Two-fluid conductivity and surface impedance

1. Conventions and premises

Units are SI. A field of angular frequency ω = 2πf > 0 is the real part of a complex amplitude times exp(iωt). Amplitudes are peak values, and an asterisk marks the complex conjugate. The time average of the product of two fields with amplitudes A and B is then ½Re(AB*).

The conductivity is defined by J = σE and is written

σ = σ₁ − iσ₂,

so that a current lagging the field has σ₂ > 0. The surface impedance is written Zs = Rs + iXs, with surface resistance Rs and surface reactance Xs. In the convention exp(−iωt), σ and Zs are replaced by their conjugates, and the real quantities σ₁, σ₂, Rs, Xs keep their values.

P1. Two fluids. The carriers have charge q, effective mass m and total density n = n_s + n_n, the sum of a superfluid and a normal part. Both densities are uniform and are set by the temperature T. They do not depend on the frequency or amplitude of the field, so the field breaks no pairs.

P2. Friction. The superfluid moves without friction. The normal fluid loses momentum to the lattice at a rate 1/τ. The two fluids exchange no momentum with each other.

P3. Local, linear response. The medium is isotropic, and the current at a point is fixed by the electric field at that point. There is no static magnetic field and there are no vortices. Terms of second order in the amplitude, namely the magnetic force and the convective acceleration, are dropped.

P4. Quasistatic fields. B = μ₀H. The background permittivity ε satisfies ωε ≪ |σ|, and the displacement current in the conductor is dropped.

P5. Geometry. The conductor fills the half-space z > 0. The electric field points along x and the magnetic field along y. Both are uniform along the surface and vanish as z → ∞.

Sections 2 to 5 rest on P1 to P5. Further premises are stated where they enter.

2. The two-fluid conductivity

By P2 and P3 the drift velocities v_s and v_n obey

m ∂v_s/∂t = qE,   m(∂v_n/∂t + v_n/τ) = qE.   (1)

For harmonic fields ∂/∂t becomes iω, so

v_s = qE/(iωm),   v_n = qτE/[m(1 + iωτ)].

The same field drives both fluids, and their currents add: J = q(n_s v_s + n_n v_n). Division by E gives

σ = n_s q²/(iωm) + n_n q²τ/[m(1 + iωτ)].   (2)

Define the normal fraction η, two lengths λ and λ₀, and the dc conductivity σ_n that the carriers would have if all of them were normal:

η = n_n/n,   λ² = m/(μ₀n_s q²),   λ₀² = m/(μ₀nq²),
σ_n = nq²τ/m = τ/(μ₀λ₀²).   (3)

Counting the superfluid in pairs replaces n_s, q, m by n_s/2, 2q, 2m and leaves λ unchanged. Since n_s = (1 − η)n,

λ = λ₀/√(1 − η).   (4)

The first term of (2) gives the supercurrent J_s = E/(iωμ₀λ²), which is the first London equation for harmonic fields. Take its curl and use Faraday's law, ∇×E = −iωμ₀H. The result is ∇×J_s = −H/λ², the second London equation. Thus λ is the London penetration depth.

To separate real and imaginary parts, use 1/i = −i and 1/(1 + iωτ) = (1 − iωτ)/(1 + ω²τ²) in (2):

σ₁ = ησ_n/(1 + ω²τ²),   (5)

σ₂ = 1/(μ₀ωλ²) + ωτσ₁.   (6)

The superfluid contributes nothing to σ₁ at ω > 0. The second term of (6) comes from the inertia of the normal fluid.

Let r = σ₁/σ₂. The low-frequency regime is defined by the two conditions

ωτ ≪ 1,   r ≪ 1.   (7)

The denominator of (5) differs from 1 by (ωτ)². The second term of (6) is the fraction ωτσ₁/σ₂ = ωτr of the whole. Both are of second order in the small quantities of (7), so to leading order

σ₁ = ησ_n,   σ₂ = 1/(μ₀ωλ²).   (8)

In this regime σ₁ is independent of frequency and σ₂ falls as 1/ω. With (3) and (4) their ratio is

r = μ₀ωλ²σ₁ = ωτ η/(1 − η).   (9)

3. The field in the conductor

Under P5 the curl of E has the single component dE/dz along y, and the curl of H has the single component −dH/dz along x. With P4, the laws of Faraday and Ampère become

dE/dz = −iωμ₀H,   −dH/dz = σE.   (10)

By P1 and P3, σ does not depend on z. Differentiate the first equation and insert the second:

d²E/dz² = κ²E,   κ² = iωμ₀σ.   (11)

The magnetic field obeys the same equation.

To fix the root, write σ = |σ|exp(−iφ). Equations (5) and (6) give σ₁ ≥ 0 and σ₂ ≥ 0, so 0 ≤ φ ≤ π/2. Choose

κ = √(ωμ₀|σ|) exp[i(π/4 − φ/2)].

Its phase lies between 0 and π/4, so Re κ > 0. Of the two solutions exp(±κz), the growing one is excluded by P5. Let H₀ be the magnetic field at the surface. The first of equations (10) then fixes the amplitude of E:

H(z) = H₀ exp(−κz),   E(z) = (iωμ₀/κ)H₀ exp(−κz).   (12)

The current per unit width, K, follows by integrating the second of equations (10):

K = ∫₀^∞ σE dz = H(0) − H(∞) = H₀.

4. Surface impedance and dissipation

Define Zs = E(0)/H(0). Tangential E and H are continuous at z = 0, so the ratio is the same just outside the conductor. Since K = H₀, Zs is also the surface field per unit sheet current, and its unit is the ohm. From (12) and (11),

Zs = iωμ₀/κ = κ/σ = √(iμ₀ω/σ).   (13)

The choice of κ fixes the branch of the square root:

Zs = √(μ₀ω/|σ|) exp[i(π/4 + φ/2)].

The phase lies between π/4 and π/2, hence Xs ≥ Rs ≥ 0.

Square (13) and use 1/σ = (σ₁ + iσ₂)/|σ|², where |σ|² = σ₁² + σ₂²:

Zs² = μ₀ω(−σ₂ + iσ₁)/|σ|².

The real part, the imaginary part and the modulus of this equation are

Rs² − Xs² = −μ₀ωσ₂/|σ|²,
2RsXs = μ₀ωσ₁/|σ|²,
Rs² + Xs² = μ₀ω/|σ|.   (14)

Add the first and third lines to get Rs², and subtract the first from the third to get Xs². The non-negative roots are

Rs = √[μ₀ω(|σ| − σ₂)/(2|σ|²)],
Xs = √[μ₀ω(|σ| + σ₂)/(2|σ|²)].   (15)

The conditions (7) were not used, so (15) holds for any ratio σ₁/σ₂.

The mean power entering unit area of the conductor is the z component of the time-averaged Poynting vector at the surface:

P = ½Re[E(0)H₀*] = ½Rs|H₀|².   (16)

This power equals the Joule heat. The mean heat per unit volume is ½Re(JE*) = ½σ₁|E|². With (12), its integral over depth is

∫₀^∞ ½σ₁|E|² dz = σ₁|Zs|²|H₀|²/(4 Re κ).

From κ = iωμ₀/Zs one has Re κ = μ₀ωXs/|Zs|². The third line of (14) gives |Zs|⁴ = μ₀²ω²/|σ|². The integral therefore equals μ₀ωσ₁|H₀|²/(4|σ|²Xs), which by the second line of (14) is ½Rs|H₀|².

5. The limit σ₁ ≪ σ₂

Write σ = −iσ₂(1 + ir). Then κ² = μ₀ωσ₂(1 + ir), and (13) becomes

Zs = i√(μ₀ω/σ₂) (1 + ir)^(−1/2).   (17)

For r < 1 the binomial series converges:

(1 + ir)^(−1/2) = 1 − ir/2 − 3r²/8 + 5ir³/16 + …

Multiply by i and collect real and imaginary parts:

Rs = √(μ₀ω/σ₂) (r/2)(1 − 5r²/8 + …),
Xs = √(μ₀ω/σ₂) (1 − 3r²/8 + …).   (18)

Now impose (7). By (8), √(μ₀ω/σ₂) = μ₀ωλ, and by (9), r = μ₀ωλ²σ₁. The leading terms of (18) give the main result:

Rs = ½μ₀²ω²λ³σ₁,   Xs = μ₀ωλ.   (19)

The resistance grows as ω² and the reactance as ω. Their ratio is Rs/Xs = r/2, so the surface is mainly inductive.

The first corrections follow from the same expansion. The prefactor of Rs in (18) is proportional to σ₁σ₂^(−3/2), and that of Xs to σ₂^(−1/2). To second order, (5) multiplies the σ₁ of (8) by 1 − (ωτ)², and (6) multiplies the σ₂ of (8) by 1 + ωτr. Collecting these factors with the brackets of (18),

Rs = ½μ₀²ω²λ³σ₁(1 − Δ),   Δ = (ωτ)² + (3/2)ωτr + (5/8)r²,
Xs = μ₀ωλ[1 − ωτr/2 − 3r²/8].   (20)

Here σ₁ and r take the values (8) and (9), and the omitted terms in the brackets are of fourth order in ωτ and r.

The powers of ω and λ in (19) can be traced through the fields. At lowest order in r, κ = 1/λ, and (12) reads

H = H₀ exp(−z/λ),   E = iωμ₀λH₀ exp(−z/λ).

The superfluid sets the profile of H, and induction sets an electric field proportional to ωλ. This field drives the normal fluid and produces the heat

P = ½σ₁(ωμ₀λ)²|H₀|² ∫₀^∞ exp(−2z/λ) dz = ¼μ₀²ω²λ³σ₁|H₀|².

Comparison with (16) returns Rs of (19). The factor ω²λ² comes from the square of the induced field, and the third power of λ from the depth of the heated layer. At this order E does not depend on σ₁, so a larger σ₁ gives a larger loss.

The reactance measures stored energy. The mean magnetic energy per unit area inside the conductor is

∫₀^∞ ¼μ₀|H|² dz = μ₀λ|H₀|²/8.

The mean kinetic energy density of the superfluid is ¼n_s m|v_s|² = ¼μ₀λ²|J_s|², with J_s = (H₀/λ)exp(−z/λ). Its integral is also μ₀λ|H₀|²/8. The sum is ¼Ls|K|² with Ls = μ₀λ. Hence Xs = ωLs, and the surface inductance Ls is half magnetic and half kinetic.

6. Temperature dependence: the Gorter–Casimir model

Equations (1) do not determine η. Two further premises do so and fix the temperature dependence of (19).

P6. Up to a term independent of η, the free energy per unit volume is postulated to be

F(η, T) = −½γT²√η − β(1 − η),   0 ≤ η ≤ 1,   (21)

with positive constants γ and β. At η = 1 this is the free energy of a normal metal with heat capacity γT per unit volume. At η = 0 it is −β, so β is the condensation energy density. The equilibrium value of η minimises F.

P7. The parameters n, m and τ are independent of temperature, and hence so are λ₀ and σ_n.

The derivatives of (21) are

∂F/∂η = −γT²/(4√η) + β,   ∂²F/∂η² = γT²/(8η^(3/2)).

The second is positive for T > 0, so the stationary point √η = γT²/(4β) is the minimum as long as it lies in the allowed interval. It reaches η = 1 at the temperature Tc given by Tc² = 4β/γ. Above Tc the first derivative is negative throughout the interval, and the minimum stays at η = 1. Thus Tc is the transition temperature. With the reduced temperature θ = T/Tc,

η = θ⁴,   n_s/n = 1 − θ⁴   (θ ≤ 1).   (22)

Insert this in (4) and (8):

λ = λ₀/√(1 − θ⁴),   σ₁ = σ_nθ⁴.   (23)

So λ₀ is the penetration depth at T = 0. The proportionality of σ₁ to θ⁴ uses P7 as well as P6, because σ_n contains τ.

Put (23) into (19) and use σ_n = τ/(μ₀λ₀²):

Rs = ½μ₀ω²λ₀τ θ⁴/(1 − θ⁴)^(3/2),
Xs = μ₀ωλ₀/(1 − θ⁴)^(1/2).   (24)

Both increase with temperature. As θ → 0, Rs vanishes as θ⁴ and Xs tends to μ₀ωλ₀. Logarithmic differentiation gives the sensitivity of the loss to temperature:

d ln Rs/d ln T = 4 + 6θ⁴/(1 − θ⁴).   (25)

By (9), r = ωτθ⁴/(1 − θ⁴). The condition r ≪ 1 therefore restricts (24) to 1 − θ⁴ ≫ ωτθ⁴, and the divergence of (24) at θ = 1 lies outside this range. At θ = 1, n_s = 0 and (2) reduces to σ_n/(1 + iωτ), for which (15) is finite.

7. A film of finite thickness

Replace the half-space of P5 by a film 0 < z < d, with H = H₀ on the front face and H = 0 on the back face. The solution of d²H/dz² = κ²H with these boundary values is

H(z) = H₀ sinh[κ(d − z)]/sinh(κd).

The second of equations (10) gives

E(z) = (κ/σ)H₀ cosh[κ(d − z)]/sinh(κd).

Since κ/σ = Zs, the impedance at the front face is

Z_d = E(0)/H₀ = Zs coth(κd).   (26)

Let u = d/λ. To first order in r, κd = u(1 + ir/2) and Zs = iμ₀ωλ(1 − ir/2). The derivative of coth u is −1/sinh²u, so

Z_d = iμ₀ωλ(1 − ir/2)[coth u − iru/(2 sinh²u)].

The real part, to first order in r, is

R_d = Rs g(u),   g(u) = coth u + u/sinh²u,   (27)

with Rs from (19). The factor g does not depend on frequency, so the ω² law is unchanged. It tends to 1 as u → ∞, and g − 1 is the relative amount by which the film resistance exceeds the half-space value.

8. Crossover with a normal metal

P8. The comparison metal is a half-space that obeys P3 to P5. Its conductivity σ_m is real and independent of frequency over the whole range considered.

Set σ₁ = σ_m and σ₂ = 0 in (11) and (15). Then κ = (1 + i)/δ, with the skin depth δ = √[2/(μ₀ωσ_m)], and resistance and reactance are equal:

R_m = X_m = √[μ₀ω/(2σ_m)] = ½μ₀ωδ.   (28)

The metal's resistance grows as √ω, and the superconductor's resistance (19) as ω². The two power laws meet at a single positive frequency ω_c. Equate them and square:

¼μ₀⁴ω_c⁴λ⁶σ₁² = μ₀ω_c/(2σ_m).

This gives ω_c³ = 2/(μ₀³λ⁶σ₁²σ_m), that is

ω_c = [2/(σ₁²σ_m)]^(1/3)/(μ₀λ²),   Rs/R_m = (ω/ω_c)^(3/2).   (29)

Within the regime (7), the superconductor has the lower loss for ω < ω_c and the metal has the lower loss for ω > ω_c.

The derivation of (29) requires (7) to hold at ω_c itself. Inserting (29) in (9),

r_c = (2σ₁/σ_m)^(1/3),   ω_cτ = r_c(1 − η)/η.   (30)

Both numbers must be small compared with 1. If the correction in (20) is kept, the crossover condition becomes (ω/ω_c)^(3/2)(1 − Δ) = 1. To first order in Δ, the crossover then lies higher than ω_c by the fraction 2Δ_c/3, where Δ_c is Δ evaluated with (30).

With η = θ⁴ and σ₁ = σ_nθ⁴, equation (30) gives

ω_c = (1/τ)(2σ_n/σ_m)^(1/3) (1 − θ⁴)/θ^(8/3).   (31)

9. From surface resistance to filter loss

P9. The resonator consists of two equal parallel plates of length ℓ and width w, separated by a gap s filled with a lossless, non-magnetic dielectric. Edge fields and radiation are omitted. The penetration depth (λ or δ) is much smaller than s, ℓ and the plate thickness. The loss is weak, and the field pattern of the lossless resonator is used.

The ends are open, so the current vanishes there. In the half-wave mode the magnetic field in the gap is H(x) = H_max sin(πx/ℓ), with x measured along the length. It varies slowly on the scale of the penetration depth, and the plates are thick on that scale, so (16) applies at each point of each plate. The plates carry opposite currents, whose fields cancel outside the gap; this is the boundary condition of Section 7.

At the resonance frequency ω₀ the mean electric and magnetic energies are equal. The stored energy W is therefore twice the mean magnetic energy in the gap, and the dissipated power P_tot is the sum over two plates:

W = 2 · ¼μ₀sw ∫|H|² dx,   P_tot = 2 · ½Rs w ∫|H|² dx.

The integrals cancel in the unloaded quality factor:

Q = ω₀W/P_tot = μ₀ω₀s/(2Rs).   (32)

For superconducting plates, (19) and (9) give Q = s/(λr). For metal plates, (28) gives Q = s/δ.

P10. The filter has one such resonator. Near ω₀ it is represented by a series circuit with constant L, C and R, where ω₀² = 1/(LC) and Q = ω₀L/R. The circuit lies between a source and a load, each of resistance R₀.

Define the transmission S as the load voltage divided by its value when the circuit is replaced by a short. The voltage divider gives

S = 2R₀/[2R₀ + R + i(ωL − 1/(ωC))].   (33)

The peak of |S|² is at ω₀. It falls to half the peak value where ωL − 1/(ωC) = ±(2R₀ + R). The positive roots of these two quadratic equations differ by (2R₀ + R)/L, so the fractional bandwidth is b = (2R₀ + R)/(ω₀L). At the peak, S = 1 − R/(2R₀ + R) = 1 − 1/(bQ). The insertion loss in decibels is therefore

IL = −20 log₁₀[1 − 1/(bQ)].   (34)

A positive R₀ requires bQ > 1.

10. Numerical illustration: a filter at 77 K

A model superconductor stands for a YBa₂Cu₃O₇ film, and a model metal stands for copper. All their material parameters are assumed, and the results belong to the models.

The superconductor obeys P1 to P7, with the assumed values Tc = 90 K, λ₀ = 150 nm and τ = 0.1 ps. The metal obeys P8, with the assumed conductivity σ_m = 5 × 10⁸ S/m at the working temperature. The background permittivity of both is assumed to be ε₀.

The filter works at T = 77 K, with centre frequency f₀ = 2 GHz and fractional bandwidth b = 0.005. The gap is s = 0.5 mm, and the superconducting films have thickness d = 1 μm.

Conductivity. The reduced temperature is θ = 0.856, and (22) gives the normal fraction η = 0.536. From (3), (23) and (8),

σ_n = 3.54 × 10⁶ S/m,
λ = 220 nm,
σ₁ = 1.89 × 10⁶ S/m,
σ₂ = 1.31 × 10⁹ S/m at f₀.

The small parameters are ω₀τ = 0.00126 and r = 0.00145, so (7) holds at f₀.

Surface impedance. Equation (19) gives

Rs = 2.52 × 10⁻⁶ Ω,   Xs = 0.00348 Ω.

The relative correction (20) to Rs is Δ = 5.6 × 10⁻⁶. The films have d/λ = 4.54, for which (27) raises the resistance by 0.23 %; the half-space value is used below. By (25), d ln Rs/d ln T = 10.9, so Rs rises with temperature at a rate of 14.2 % per kelvin.

For the metal at f₀, (28) gives δ = 0.503 μm and R_m = 0.00397 Ω, which is 1580 times Rs. Both λ and δ are below one hundredth of the gap, and the metal plates are taken to be much thicker than δ, in line with P9.

Filter. Equations (32) and (34) give

superconducting plates: Q = 1.57 × 10⁶,   IL = 0.0011 dB;
metal plates: Q = 993,   IL = 2.0 dB.

By P9 these figures contain the conductor loss and no other.

Crossover. Equation (29) gives

f_c = ω_c/(2π) = 271 GHz.

At this frequency ωε₀/σ₂ = 1.6 × 10⁻⁶ in the superconductor and ωε₀/σ_m = 3.0 × 10⁻⁸ in the metal, so P4 holds in both. The parameters (30) are r_c = 0.196 and ω_cτ = 0.170. They give Δ_c = 0.10 and a first-order upward shift of the crossover by 6.9 %.

To avoid the expansion, insert (5) and (6) in (15) and solve Rs = R_m numerically between f_c/2 and 2f_c. The root is 292 GHz, which is 7.8 % above f_c. At that frequency both model conductors have a surface resistance of 0.0480 Ω.

The superconductor's advantage shrinks steadily with frequency and is lost just above f_c, as the logarithmic plot of the two surface resistances at T = 77 K shows, with all material parameters held at their assumed values. The full result (15), with (5) and (6) inserted, follows the ω² law (19) at low frequency and falls below it as ωτ and r cease to be small. It therefore meets the metal's √ω line (28) at 292 GHz, while the ω² law meets that line at f_c = 271 GHz.

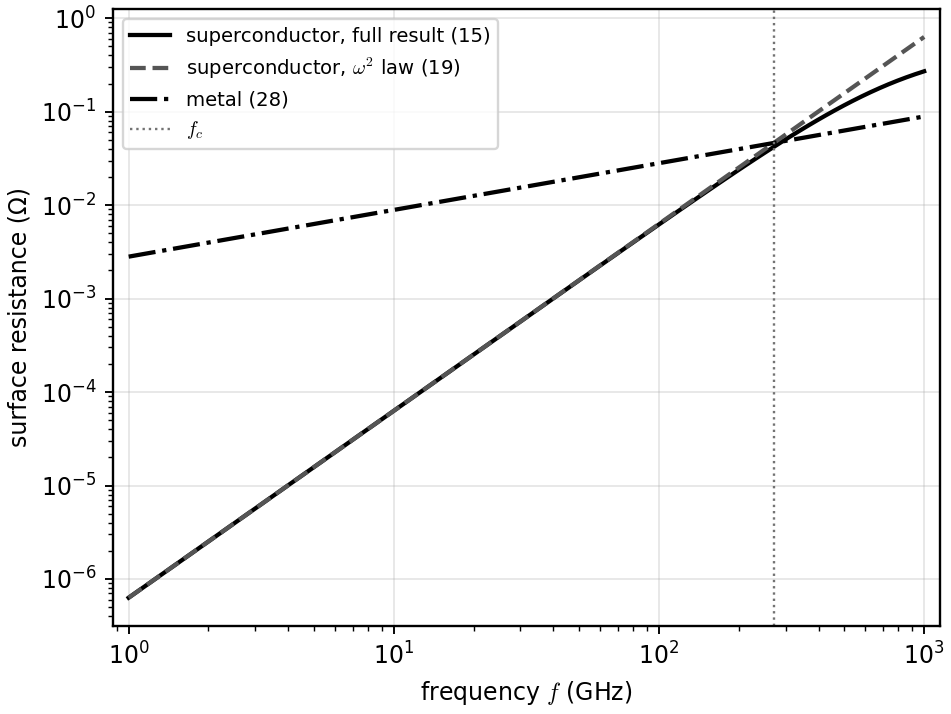

